# Surface temperature when the light is absorbed over a finite depth

A thick wafer absorbs a constant flux of light. The light is deposited over a depth, not at the surface itself. This guide derives the rise of the surface temperature and compares it with the rise for the same flux deposited at the surface. At each **Predict** prompt, write down your answer before you read on.

## 1. Premises and conventions

Let $x\ge 0$ be the depth below the illuminated surface and $t$ the time since the light was switched on. The unknown is the temperature rise $\theta(x,t)$ above the uniform starting temperature. The premises are:

1. The illumination is uniform along the surface, so $\theta$ depends on $x$ and $t$.
2. The wafer is modelled as a half-space, $0\le x<\infty$.
3. The thermal conductivity $k$, the heat capacity per volume $C$ and the absorption coefficient $a$ are constants. The thermal diffusivity is $D=k/C$.
4. The absorbed flux $q$ is constant for $t>0$. It is the power per area that stays in the wafer, so reflected light is already subtracted.
5. The light decays with depth as $e^{-ax}$ and turns into heat where it is absorbed, without delay.
6. No heat leaves through the surface.

**Predict:** what heating power per volume follows from premises 4 and 5?

The light flux at depth $x$ is $q e^{-ax}$. The power lost by the light per unit depth is minus its derivative, $q a e^{-ax}$. Its integral over all depths is

$$\int_0^\infty q a e^{-ax}\,dx=q,$$

so all of the absorbed flux is accounted for.

Energy conservation in a thin slice, with Fourier's law for the conducted flux $-k\,\partial\theta/\partial x$, gives

$$C\frac{\partial\theta}{\partial t}=k\frac{\partial^2\theta}{\partial x^2}+q a e^{-ax}. \tag{1}$$

The side conditions are

$$\theta(x,0)=0,\qquad \frac{\partial\theta}{\partial x}(0,t)=0,\qquad \theta\to0 \text{ as } x\to\infty. \tag{2}$$

These conditions fix one solution among those that are square-integrable in depth and whose gradient vanishes at infinity. To see this, let $\delta$ be the difference of two such solutions. It obeys (1) without the source. Multiply by $\delta$ and integrate by parts:

$$\frac{d}{dt}\int_0^\infty \frac{C}{2}\,\delta^2\,dx=-k\int_0^\infty\left(\frac{\partial\delta}{\partial x}\right)^2dx\le0 .$$

The integral on the left starts at zero, cannot be negative and cannot grow. Hence $\delta=0$. Any construction that meets (1) and (2) in this class therefore gives the solution.

## 2. Remove the surface by reflection

The insulated surface can be replaced by a symmetry.

**Predict:** how must the source be continued to $x<0$ so that no heat crosses $x=0$?

Continue it as an even function, $q a e^{-a|x|}$, on the full line. The equation and the zero starting condition are unchanged under $x\to-x$, so the solution is even in $x$. The derivative of a smooth even function vanishes at $x=0$, which is the insulation condition in (2).

On the full line, a unit amount of temperature rise concentrated at $x=0$ at time zero spreads as the heat kernel

$$G(x,\tau)=\frac{1}{\sqrt{4\pi D\tau}}\exp\left(-\frac{x^2}{4D\tau}\right). \tag{3}$$

It satisfies $\partial G/\partial\tau=D\,\partial^2G/\partial x^2$, and its integral over $x$ is 1 for every $\tau>0$.

The light deposits heat in successive short intervals. Equation (1) is linear, so their contributions add. Heat deposited during an interval $d\tau$ that lies a time $\tau$ in the past started as a rise $(qa/C)e^{-a|x'|}\,d\tau$ and has since spread according to (3). Adding all ages from 0 to $t$ gives

$$\theta(x,t)=\int_0^t d\tau\int_{-\infty}^{\infty}G(x-x',\tau)\,\frac{qa}{C}e^{-a|x'|}\,dx'. \tag{4}$$

This is Duhamel's principle for a source that is constant in time.

## 3. What one past interval contributes at the surface

Set $x=0$ in (4). The two halves of the line contribute equally, so

$$\theta(0,t)=\int_0^t r(\tau)\,d\tau,\qquad
r(\tau)=\frac{qa}{C}\int_0^\infty\frac{e^{-ax'}\,e^{-x'^2/(4D\tau)}}{\sqrt{\pi D\tau}}\,dx'. \tag{5}$$

The factor 2 from the two halves has turned $\sqrt{4\pi D\tau}$ into $\sqrt{\pi D\tau}$.

**Predict:** which single dimensionless number can the remaining integral depend on?

The integral contains the absorption depth $1/a$ and the diffusion length $\sqrt{D\tau}$. Their ratio is

$$z=a\sqrt{D\tau}.$$

Substitute $x'=2\sqrt{D\tau}\,u$. Then $dx'=2\sqrt{D\tau}\,du$, $ax'=2zu$ and $x'^2/(4D\tau)=u^2$, which gives

$$r(\tau)=\frac{qa}{C}\,E(z),\qquad E(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2zu}\,du. \tag{6}$$

Complete the square with $u^2+2zu=(u+z)^2-z^2$ and shift the variable to $p=u+z$:

$$E(z)=e^{z^2}\,\frac{2}{\sqrt\pi}\int_z^\infty e^{-p^2}\,dp=e^{z^2}\operatorname{erfc}(z). \tag{7}$$

Here $\operatorname{erfc}$ is the complementary error function, defined by the integral together with its factor $2/\sqrt\pi$.

Two properties can be read from (6). First, $E(0)=1$. Second, $E$ is positive and decreases as $z$ grows, because the integrand does so for every $u>0$. Heat deposited long ago therefore contributes less to the present surface temperature than heat deposited recently.

There is a second reading of $r$. Differentiating the first relation in (5) gives $d\theta(0,t)/dt=r(t)$. The function that weighs past deposits is also the present heating rate of the surface.

## 4. Add up the past

We need the integral of $E(a\sqrt{D\tau})$ from $\tau=0$ to $t$.

**Predict:** differentiating $e^{z^2}\operatorname{erfc}(z)$ returns the function itself and one simpler term. How does this help with the integral?

The product rule gives

$$\frac{dE}{dz}=2zE-\frac{2}{\sqrt\pi}.$$

With $z=a\sqrt{D\tau}$ we have $dz/d\tau=a\sqrt D/(2\sqrt\tau)$. The chain rule then gives

$$\frac{dE}{d\tau}=a^2D\,E-\frac{a\sqrt D}{\sqrt{\pi\tau}}. \tag{8}$$

Solve this for $E$:

$$E=\frac{1}{a^2D}\frac{dE}{d\tau}+\frac{1}{a\sqrt{\pi D\tau}}. \tag{9}$$

Both terms on the right can be integrated at once. The singularity $1/\sqrt\tau$ at the lower end is integrable, and $E$ has the value 1 there. Hence

$$\int_0^tE\,d\tau=\frac{E(a\sqrt{Dt})-1}{a^2D}+\frac{2}{a}\sqrt{\frac{t}{\pi D}}. \tag{10}$$

Multiply by $qa/C$, which equals $qaD/k$ because $C=k/D$. The first term becomes $-(q/k)(1-E)/a$. The second becomes

$$\frac{qaD}{k}\cdot\frac{2}{a}\sqrt{\frac{t}{\pi D}}=\frac{2q}{k}\sqrt{\frac{Dt}{\pi}}.$$

The surface rise is therefore

$$\boxed{\;\theta(0,t)=\frac{q}{k}\left[2\sqrt{\frac{Dt}{\pi}}-\frac1a\left(1-e^{a^2Dt}\operatorname{erfc}\big(a\sqrt{Dt}\big)\right)\right]\;} \tag{11}$$

## 5. Compare with heating at the surface itself

Let the same flux $q$ now be deposited in the plane $x=0$.

**Predict:** which part of (11) will remain?

Reflection doubles the heat placed on the full line. A deposit of age $\tau$ contributes $(2q/C)\,G(0,\tau)\,d\tau$ to the surface rise, so

$$\theta_{\rm s}(0,t)=\int_0^t\frac{q}{C\sqrt{\pi D\tau}}\,d\tau=\frac{2q}{C}\sqrt{\frac{t}{\pi D}}=\frac{2q}{k}\sqrt{\frac{Dt}{\pi}}. \tag{12}$$

This is the first term of (11). The second term is the deficit caused by the finite absorption depth:

$$\Delta(t)=\theta_{\rm s}(0,t)-\theta(0,t)=\frac{q}{ak}\left[1-E(a\sqrt{Dt})\right]. \tag{13}$$

Since $E$ falls from 1 as time passes, the deficit starts at zero and grows steadily.

## 6. Early times: does the result reduce to local heating?

**Predict:** before conduction has had time to act, how should the surface temperature depend on time?

The heating power per volume at the surface is $qa$. Without conduction, the rise would be $qat/C$, linear in time. To compare, expand (7) for small $z$:

$$E(z)=1-\frac{2z}{\sqrt\pi}+z^2-\frac{4z^3}{3\sqrt\pi}+\dots \tag{14}$$

With $z=a\sqrt{Dt}$, equation (11) can be written as

$$\theta(0,t)=\frac{q}{ak}\left[\frac{2z}{\sqrt\pi}-1+E(z)\right]=\frac{q}{ak}\left[z^2-\frac{4z^3}{3\sqrt\pi}+\dots\right]. \tag{15}$$

The constant terms cancel, and so do the terms linear in $z$. The leading term is

$$\frac{q}{ak}\,a^2Dt=\frac{qaDt}{k}=\frac{qat}{C},$$

as local heating requires. The next term is negative because conduction carries heat from the surface into the cooler interior.

## 7. Late times: how large does the deficit become?

For large $z$, equation (7) multiplies a very large exponential by a very small complementary error function. The integral in (6) avoids this. Substitute $v=2zu$:

$$E(z)=\frac{1}{z\sqrt\pi}\int_0^\infty e^{-v-v^2/(4z^2)}\,dv. \tag{16}$$

**Predict:** can you bound this integral from both sides without evaluating it?

For $y>0$ we have $1-y<e^{-y}<1$. Apply this with $y=v^2/(4z^2)$, and use $\int_0^\infty e^{-v}dv=1$ and $\int_0^\infty v^2e^{-v}dv=2$:

$$\frac{1}{z\sqrt\pi}\left(1-\frac{1}{2z^2}\right)<E(z)<\frac{1}{z\sqrt\pi}. \tag{17}$$

Both bounds vanish as $z\to\infty$, so $E$ does too. Equation (13) then gives

$$\boxed{\;\Delta(t)\to\frac{q}{ak}\qquad\text{as } a\sqrt{Dt}\to\infty\;} \tag{18}$$

The limit is approached from below, and the missing fraction is $E$, which is less than $1/(a\sqrt{\pi Dt})$. The surface rise itself keeps growing as $\sqrt t$, so the deficit becomes an ever smaller share of it.

The plot below shows both surface rises and their difference $\Delta$, in units of $q/(ak)$, against $z=a\sqrt{Dt}$. The rise for heating in depth starts with zero slope and later runs almost parallel to the rise for surface heating, while the deficit slowly approaches its limit from below.

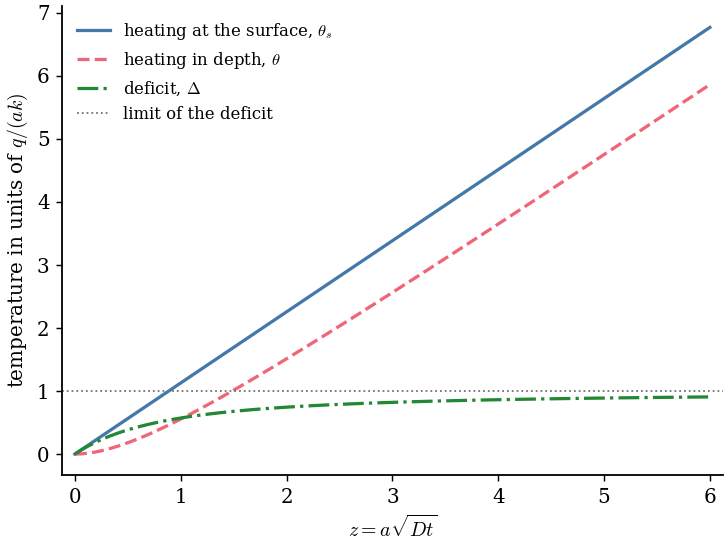

## 8. Where does the constant deficit come from?

**Predict:** the two wafers have received the same energy. Why does a fixed temperature difference remain between their surfaces?

Let $w(x,t)$ be the rise for surface heating minus the rise for heating in depth. Subtracting the two heat equations gives

$$C\frac{\partial w}{\partial t}=k\frac{\partial^2w}{\partial x^2}-qa e^{-ax},\qquad -k\frac{\partial w}{\partial x}(0,t)=q. \tag{19}$$

Look for a time-independent solution $w_\infty(x)$ that vanishes at large depth together with its slope. Integrating $k\,w_\infty''=qa e^{-ax}$ from $x$ to infinity yields

$$-k\frac{dw_\infty}{dx}=q e^{-ax}. \tag{20}$$

At $x=0$ this reproduces the boundary condition in (19). A second integration gives

$$w_\infty(x)=\frac{q}{ak}e^{-ax}. \tag{21}$$

Its surface value is the limit (18). Equation (20) supplies the reason. The flux $q e^{-ax}$ is what the light still carries at depth $x$. With surface heating, conduction has to carry this flux as well, and that requires an additional temperature gradient $q e^{-ax}/k$. Added up over all depths, this gradient gives a temperature difference $q/(ak)$.

## 9. Numerical illustration

Consider a model of a gallium arsenide wafer under light of wavelength 850 nm, switched on for 0.5 ms. The absorbed flux is set to 20000 W/cm². The material parameters are assumed round values:

- thermal conductivity $k$ = 20 W/(m K), assumed
- heat capacity per volume $C$ = 2 J/(cm³ K), assumed
- absorption coefficient $a$ = 10000 cm⁻¹ at this wavelength, assumed

The results below therefore belong to this model and are not measured properties of gallium arsenide. The wavelength enters through the value of $a$ and through the absorbed share of the light, which is already contained in $q$.

**Predict:** is the pulse in the early regime of section 6 or in the late regime of section 7?

First find the diffusivity: $D=k/C$ = 0.100 cm²/s. The ratio of diffusion length to absorption depth at the end of the pulse is then

$z=a\sqrt{Dt}$ = 70.7.

This is much larger than 1, so the late regime applies. Equation (16) gives $E(z)$ = 0.00798. The temperatures at the end of the pulse follow from (12), (13) and (11):

| Quantity | Value in K |
|---|---|
| Rise for heating at the surface, $\theta_{\rm s}(0,t)$ | 797.9 |
| Deficit from the finite absorption depth, $\Delta(t)$ | 9.9 |
| Surface rise for heating in depth, $\theta(0,t)$ | 788.0 |

The limiting deficit is $q/(ak)$ = 10.0 K. At the end of the pulse the deficit lies 0.80 percent below this limit, and it amounts to 1.2 percent of the rise for surface heating. In this model, replacing absorption in depth by absorption at the surface would thus overestimate the final surface temperature by 9.9 K.